# How does the quantum Hamilton–Jacobi equation give exact energy levels without solving for the wave function?

I am trying to understand the Leacock–Padgett quantisation rule. One defines $p=-i\hbar\,\psi'/\psi$, notes that it has a pole at every node, and writes $\oint p\,dx=2\pi n\hbar$. The contour is then deformed onto the "fixed" poles, and the energy levels come out although nobody has solved for $\psi$.

Three things bother me. The equation for $p$ is quadratic, so what decides between the two possible residues at a fixed pole? When the contour is pushed outward, why does it not run into further poles at complex zeros of $\psi$? And why should every integer belong to an actual state?

Could someone go through the whole argument for the radial equation of a hydrogen-like ion with nuclear charge $Ze$, with numbers at the end?

---

## Answer

The method evaluates one contour integral in two ways. One evaluation counts the nodes. The other uses two Laurent coefficients of $p$, one at $r=0$ and one at $r=\infty$, which follow from algebraic equations. The boundary conditions select the roots of those equations (steps 4 and 5), the equation for $p$ rules out complex zeros (step 6), and a minimisation argument supplies a state for every integer (step 8).

### 1. Premises and conventions

- One nonrelativistic, spinless electron moves in the field of a point nucleus of charge $Ze$ and mass $M$, with $Z>0$. The centre-of-mass motion is separated off, leaving the reduced mass $\mu=m_eM/(m_e+M)$.
- In SI units the potential energy is $V(r)=-\kappa/r$, with $\kappa=Ze^2/(4\pi\varepsilon_0)$.
- The wave function is $\psi=u(r)\,Y_{lm}(\theta,\varphi)/r$, with $l=0,1,2,\dots$
- A bound state is a solution with $E<0$ for which $u$ is not identically zero, vanishes at $r=0$ and is square integrable on $0<r<\infty$.
- A node is a zero of $u$ at real $r>0$, so the origin does not count. The number of nodes is $n_r$.
- A prime means $d/dr$, and all contours run counterclockwise.

The radial Schrödinger equation is

$$-\frac{\hbar^2}{2\mu}u''+\left[\frac{\hbar^2l(l+1)}{2\mu r^2}-\frac{\kappa}{r}\right]u=Eu. \tag{1}$$

Introduce a length $a$ and a wave number $k>0$ by

$$a=\frac{\hbar^2}{\mu\kappa},\qquad E=-\frac{\hbar^2k^2}{2\mu}.$$

Multiplying (1) by $-2\mu/\hbar^2$ and rearranging gives

$$u''=Q(r)\,u,\qquad Q(r)=k^2-\frac{2}{ar}+\frac{l(l+1)}{r^2}. \tag{2}$$

Contour integration requires $u$ at complex $r$. The coefficient $Q$ is analytic for all $r\ne0$ and has at most a double pole at the origin. The origin is therefore a regular singular point, with exponents $l+1$ and $-l$.

By Frobenius' theorem, the larger exponent gives a solution equal to $r^{l+1}$ times a power series, and the series converges out to the next singular point. Here there is no other finite singular point, so it converges everywhere. Any independent solution behaves as $r^{-l}$ to leading order and violates $u(0)=0$; for $l=0$ it tends to a nonzero constant. Hence a bound state has the form

$$u(r)=r^{l+1}f(r),\qquad f\ \text{entire},\qquad f(0)\neq0. \tag{3}$$

Because $l$ is an integer, $u$ is single-valued and analytic in the whole complex plane. We will not need the coefficients of $f$.

### 2. The quantum Hamilton–Jacobi equation

Define the quantum momentum function

$$p(r)=-i\hbar\,\frac{u'(r)}{u(r)}. \tag{4}$$

It does not depend on the normalisation of $u$. As a ratio of entire functions it is meromorphic, with poles at the zeros of $u$. Its square and its derivative satisfy

$$p^2=-\hbar^2\left(\frac{u'}{u}\right)^2,\qquad -i\hbar\,p'=-\hbar^2\left[\frac{u''}{u}-\left(\frac{u'}{u}\right)^2\right].$$

On adding them the squares cancel:

$$p^2-i\hbar\,p'=-\hbar^2\,\frac{u''}{u}. \tag{5}$$

So $u$ solves (2) if and only if $p$ solves the Riccati equation

$$p^2-i\hbar\,p'=-\hbar^2Q(r)=2\mu\left(E+\frac{\kappa}{r}\right)-\frac{\hbar^2l(l+1)}{r^2}. \tag{6}$$

This is the radial quantum Hamilton–Jacobi equation. Writing $u=e^{iS/\hbar}$ locally gives $p=S'$. Deleting the term $-i\hbar p'$ while holding $L^2=\hbar^2l(l+1)$ fixed leaves the classical radial Hamilton–Jacobi equation for $S$. We keep that term throughout.

### 3. Moving poles and the quantisation rule

Let $u$ vanish at a point $r_j\neq0$, real or complex. Then $u'(r_j)\ne0$. Otherwise $u$ and $u'$ would both vanish at a regular point of (2), and the uniqueness theorem for linear differential equations would force $u\equiv0$.

The zero is therefore simple: $u=(r-r_j)\,v(r)$, with $v$ analytic and $v(r_j)\neq0$. Inserting this in (4) gives

$$p(r)=-\frac{i\hbar}{r-r_j}-i\hbar\,\frac{v'(r)}{v(r)}. \tag{7}$$

The second term is analytic at $r_j$. Thus $p$ has a simple pole there with residue $-i\hbar$, whatever the values of $E$, $Z$ and $l$. These poles are called *moving*, because their positions depend on the solution. The points $r=0$ and $r=\infty$ are the singular points of equation (2) itself and are called *fixed*.

Let $C$ be a simple closed contour in the half-plane $\operatorname{Re}r>0$ that encloses all the nodes and no other zero of $u$. Such a contour exists because the zeros of an entire function are isolated and, as step 5 shows, finite in number here. Define the quantum action variable

$$J=\frac{1}{2\pi}\oint_C p\,dr.$$

The residue theorem gives

$$\oint_C p\,dr=2\pi i\,(-i\hbar)\,n_r=2\pi\hbar\,n_r,\qquad\text{so}\qquad J=n_r\hbar. \tag{8}$$

This is the quantisation rule, and the integer in it is the number of radial nodes. No expansion in $\hbar$ has been made. To turn (8) into an equation for the energy, we need a second expression for $J$ in terms of $E$.

### 4. The fixed pole at the origin

By (3), $p$ has a simple pole at the origin, so write $p=b/r+O(1)$. Then

$$p^2=\frac{b^2}{r^2}+O\!\left(\frac1r\right),\qquad -i\hbar\,p'=\frac{i\hbar\,b}{r^2}+O(1).$$

Comparing the coefficients of $r^{-2}$ in (6) gives

$$b^2+i\hbar\,b+\hbar^2l(l+1)=\bigl[b+i\hbar(l+1)\bigr]\bigl[b-i\hbar\,l\bigr]=0. \tag{9}$$

The two roots correspond to the two Frobenius exponents, since $u\sim r^{s}$ gives $b=-i\hbar s$. The root $b=i\hbar l$ belongs to $u\sim r^{-l}$, which the condition $u(0)=0$ excludes. Therefore

$$b=-i\hbar(l+1).$$

For a circle $\gamma$ about the origin, small enough to enclose no moving pole,

$$\frac1{2\pi}\oint_\gamma p\,dr=ib=\hbar(l+1). \tag{10}$$

### 5. The fixed point at infinity

Before expanding $p$ in powers of $1/r$, we must show that its poles do not accumulate at infinity. This is where square integrability enters.

We use the standard asymptotic theorem for an irregular singular point of rank one. Its conditions are that $Q$ has a convergent expansion in powers of $1/r$ at large $|r|$ and that the constant term is $k^2$ with $k>0$. Both hold for (2). The theorem provides a solution which, continued from the positive real axis, obeys

$$u_-(r)=e^{-kr}\,r^{\sigma}\left[1+O(1/r)\right],\qquad |\arg r|\le\tfrac{3\pi}{2}-\delta. \tag{11}$$

Here $\sigma$ is a constant whose value we do not need, and $\delta$ is any small positive angle. The estimate is uniform in the sector and may be differentiated. The theorem also provides a second solution, which grows as $e^{kr}r^{-\sigma}$ along the positive real axis.

A square-integrable $u$ contains none of the growing solution. It is thus a constant multiple of $u_-$ on the positive axis and, by analytic continuation, throughout the sector. That sector includes the range $-\pi\le\arg r\le\pi$, which covers every direction of the plane on which $u$ is single-valued. Two consequences follow.

First, the bracket in (11) is nonzero at large $|r|$, so there is a radius $R_0$ beyond which $u$ has no zeros. An entire function that is not identically zero has finitely many zeros in the disc $|r|\le R_0$. So $p$ has a finite number $N$ of moving poles, $r_1,\dots,r_N$. At this stage they could be complex.

Second, $u'/u\to-k$ uniformly in all directions, so $p\to i\hbar k$. Being analytic and bounded for $|r|>R_0$, the function $p$ has there a convergent Laurent series without positive powers:

$$p(r)=c_0+\frac{c_1}{r}+\frac{c_2}{r^2}+\cdots$$

Insert this series in (6). The derivative $p'$ begins at order $r^{-2}$, as does the centrifugal term, so neither contributes to the first two orders:

$$c_0^2=-\hbar^2k^2,\qquad 2c_0c_1=\frac{2\hbar^2}{a}. \tag{12}$$

Of the roots $c_0=\pm i\hbar k$, the limit just found selects the upper sign; the lower one belongs to the growing exponential. Hence

$$c_0=i\hbar k,\qquad c_1=\frac{\hbar^2}{a\,c_0}=-\frac{i\hbar}{ka}.$$

On a circle $\Gamma$ about the origin with radius greater than $R_0$, the series can be integrated term by term. Every power except $1/r$ integrates to zero, so

$$\frac1{2\pi}\oint_\Gamma p\,dr=ic_1=\frac{\hbar}{ka}. \tag{13}$$

### 6. Every moving pole is a node

We now know all the poles of $p$ and their residues. Subtracting the pole terms from $p$ leaves an entire function that tends to $i\hbar k$ at infinity. By Liouville's theorem a bounded entire function is constant, so

$$p(r)=i\hbar\left[k-\frac{l+1}{r}-\sum_{j=1}^{N}\frac1{r-r_j}\right]. \tag{14}$$

Near one of the moving poles, write

$$p=-\frac{i\hbar}{r-r_j}+g_j+O(r-r_j).$$

The double pole of $p^2$ has coefficient $-\hbar^2$, and that of $-i\hbar p'$ has coefficient $+\hbar^2$. They cancel and leave

$$p^2-i\hbar\,p'=-\frac{2i\hbar\,g_j}{r-r_j}+O(1).$$

The right side of (6) is analytic at $r_j$, so $g_j=0$. Now read $g_j$ from (14) by omitting the $j$th term of the sum and setting $r=r_j$. In the dimensionless positions $x_j=kr_j$, the condition $g_j=0$ becomes

$$\frac{l+1}{x_j}+\sum_{s\ne j}\frac1{x_j-x_s}=1,\qquad j=1,\dots,N. \tag{15}$$

These equations force all the $x_j$ to be real and positive.

**They are real.** Suppose some have a positive imaginary part, and let $x_j$ be one whose imaginary part is largest. For any complex $w\neq0$,

$$\operatorname{Im}\frac1w=-\frac{\operatorname{Im}w}{|w|^2}.$$

The first term in (15) then has a strictly negative imaginary part. Each term of the sum has a negative or zero imaginary part, because $\operatorname{Im}(x_j-x_s)\ge0$. The left side cannot equal $1$, which is a contradiction. Applying the same argument to the lowest pole excludes negative imaginary parts.

**They are positive.** None is zero, by the definition of a moving pole. Suppose the smallest, $x_j$, is negative. Then $(l+1)/x_j<0$, and $x_j-x_s<0$ for every $s\ne j$. The left side of (15) is negative, which is again a contradiction.

Every moving pole therefore lies on the positive real axis, and $N=n_r$. The contour $C$ meets no further moving pole when it is pushed outward.

### 7. The spectrum

Take $\gamma$ small enough and $\Gamma$ large enough that $\gamma$ and $C$ lie outside each other and inside $\Gamma$. By step 6, $p$ is analytic in the region between them. Cauchy's theorem gives

$$\oint_C p\,dr=\oint_\Gamma p\,dr-\oint_\gamma p\,dr.$$

Insert (10) and (13), and use $\hbar k=\sqrt{-2\mu E}$ together with $1/a=\mu\kappa/\hbar^2$:

$$J=\frac{\hbar}{ka}-\hbar(l+1)=\kappa\sqrt{\frac{\mu}{-2E}}-\hbar(l+1). \tag{16}$$

This is the second expression for $J$, valid at the energy of any bound state. Equating it to $n_r\hbar$ from (8) yields

$$\frac1{ka}=n_r+l+1\equiv n, \tag{17}$$

which defines the principal quantum number $n$. With $k=1/(na)$, the energy is

$$\boxed{E_n=-\frac{\hbar^2}{2\mu a^2n^2}=-\frac{\mu}{2\hbar^2}\left(\frac{Ze^2}{4\pi\varepsilon_0}\right)^2\frac1{(n_r+l+1)^2}} \tag{18}$$

The values of the two integrals came from the algebraic equations (9) and (12). Neither the positions of the nodes nor the coefficients of $f$ had to be calculated.

### 8. Every integer occurs

So far we have shown that a bound state, if it exists, has an energy of the form (18). For the converse, fix $l$ and any integer $N\ge0$. We construct a solution of (6) with $N$ moving poles.

For $N\geq1$ we first need a solution of (15). On the region $0<x_1<\dots<x_N$ consider

$$W=\sum_{j=1}^N\bigl[x_j-(l+1)\ln x_j\bigr]-\sum_{j<s}\ln(x_s-x_j).$$

Its partial derivatives are

$$\frac{\partial W}{\partial x_j}=1-\frac{l+1}{x_j}-\sum_{s\ne j}\frac1{x_j-x_s},$$

so any stationary point solves (15). Since $x_s-x_j<x_s$, and each index $s$ has $s-1$ smaller indices,

$$W\ge\sum_{j=1}^N\bigl[x_j-(l+j)\ln x_j\bigr].$$

Each term on the right is bounded below and tends to $+\infty$ as $x_j\to0$ or $x_j\to\infty$. On a set where $W$ does not exceed some given value, all the $x_j$ therefore stay in a closed, bounded interval of positive numbers.

On that set every term of $W$ is bounded below, so each term $-\ln(x_s-x_j)$ is also bounded above. This keeps the gaps between the points away from zero. The set is thus compact and lies inside the region. The continuous function $W$ attains its minimum there, and the minimum solves (15).

Now put $k=1/[(N+l+1)a]$ and $r_j=x_j/k$, and *define* $p$ by (14). For $N=0$ the sum is empty. To see that this $p$ satisfies (6), examine the rational function

$$D(r)=p^2-i\hbar\,p'+\hbar^2Q(r).$$

- At each $r_j$ the double poles cancel, and the simple pole vanishes by (15).
- At the origin the double pole vanishes by (9), so at most a simple pole remains.
- At infinity, (14) gives $c_0=i\hbar k$ and $c_1=-i\hbar(N+l+1)=-i\hbar/(ka)$. Both equations (12) hold, so $D=O(r^{-2})$.

Hence $rD(r)$ is entire and tends to zero at infinity. Liouville's theorem gives $D\equiv0$, which is (6).

This $p$ is the momentum function (4) of

$$u(r)=r^{l+1}e^{-kr}\prod_{j=1}^N(r-r_j),$$

as logarithmic differentiation shows. By (5), this $u$ solves the radial equation. It vanishes at the origin, is square integrable and has $N$ nodes, so it is a bound state.

Under the premises of step 1, equation (18) with $n_r=0,1,2,\dots$ is therefore the exact and complete list of negative energy levels. By (3) there is one radial function, up to normalisation, for each pair $(n_r,l)$. A given $n$ allows $l=0,\dots,n-1$, each with $2l+1$ values of $m$, so the level contains $\sum_{l=0}^{n-1}(2l+1)=n^2$ states.

### 9. Numerical illustration

Take a model of the ion $\mathrm{Li}^{2+}$, with nuclear charge number 3 and an assumed round nuclear mass of 7 amu. Choose $l=1$ and $n_r=2$, so that $n=4$: this is the $4p$ state.

The reduced mass is 0.999922 electron masses, and the length $a$ is 17.64 pm. Equation (17) requires $ka=1/4$, so $k$ is 14.17 $\mathrm{nm}^{-1}$. By (18), the energy of the model ion in this state is **−7.653 eV**.

Step 7 equates two expressions for $J$, and the figure shows them for this ion: the right side of (16) as a function of energy for $l=0$, $1$ and $2$, and the value $J=2\hbar$ that (8) gives for two nodes. The curves cross this horizontal line at the levels $n=3$, $4$ and $5$ respectively, since each added unit of $l$ lowers the curve by $\hbar$. The vertical line marks the crossing for $l=1$, which is the $4p$ state at −7.653 eV.

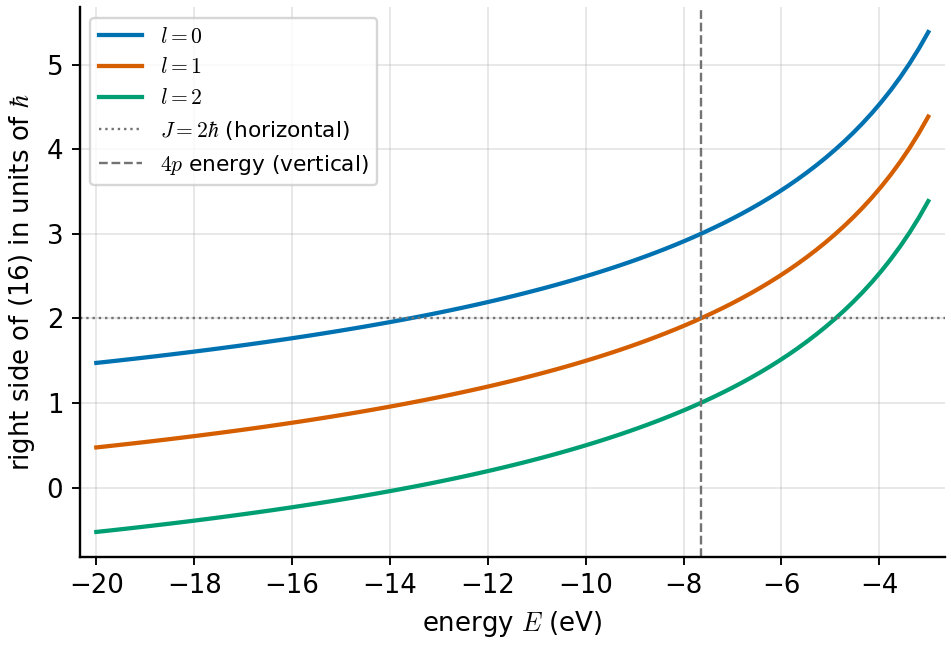

With the energy known, we can locate the poles and evaluate the three contour integrals directly. For $N=2$ and $l=1$, equations (15) read

$$\frac2{x_1}+\frac1{x_1-x_2}=1,\qquad \frac2{x_2}+\frac1{x_2-x_1}=1.$$

Adding them gives $1/x_1+1/x_2=1$, that is, $x_1x_2=x_1+x_2$. Multiplying the first by $x_1$ and the second by $x_2$ and then adding gives $x_1+x_2=5$. The two positions are thus the roots of $x^2-5x+5=0$:

$$x_{1,2}=\frac{5\mp\sqrt5}{2}.$$

Their values are 1.382 and 3.618, which puts the nodes at 97.5 pm and 255 pm. In the variable $x=kr$, equation (14) becomes

$$\frac{p\,dr}{\hbar}=i\left[1-\frac2x-\frac1{x-x_1}-\frac1{x-x_2}\right]dx.$$

Numerical quadrature of this expression around three circles gives:

| Contour | Circle in the $x$ plane | Poles enclosed | $\frac{1}{2\pi\hbar}\oint p\,dr$ | Predicted value |
|---|---|---|---|---|
| $\gamma$ | centre $0$, radius $1/2$ | origin | 2.0000 | $l+1=2$, by (10) |
| $C$ | centre $5/2$, radius $3/2$ | both nodes | 2.0000 | $n_r=2$, by (8) |
| $\Gamma$ | centre $0$, radius $6$ | origin and both nodes | 4.0000 | $1/(ka)=4$, by (13) |

The integral around the large circle is the sum of the other two. Of its four units of $\hbar$, two come from the fixed pole at the origin and two from the nodes. Setting that total equal to $\kappa\sqrt{\mu/(-2E)}$, as (13) and (16) require, returns the energy −7.653 eV.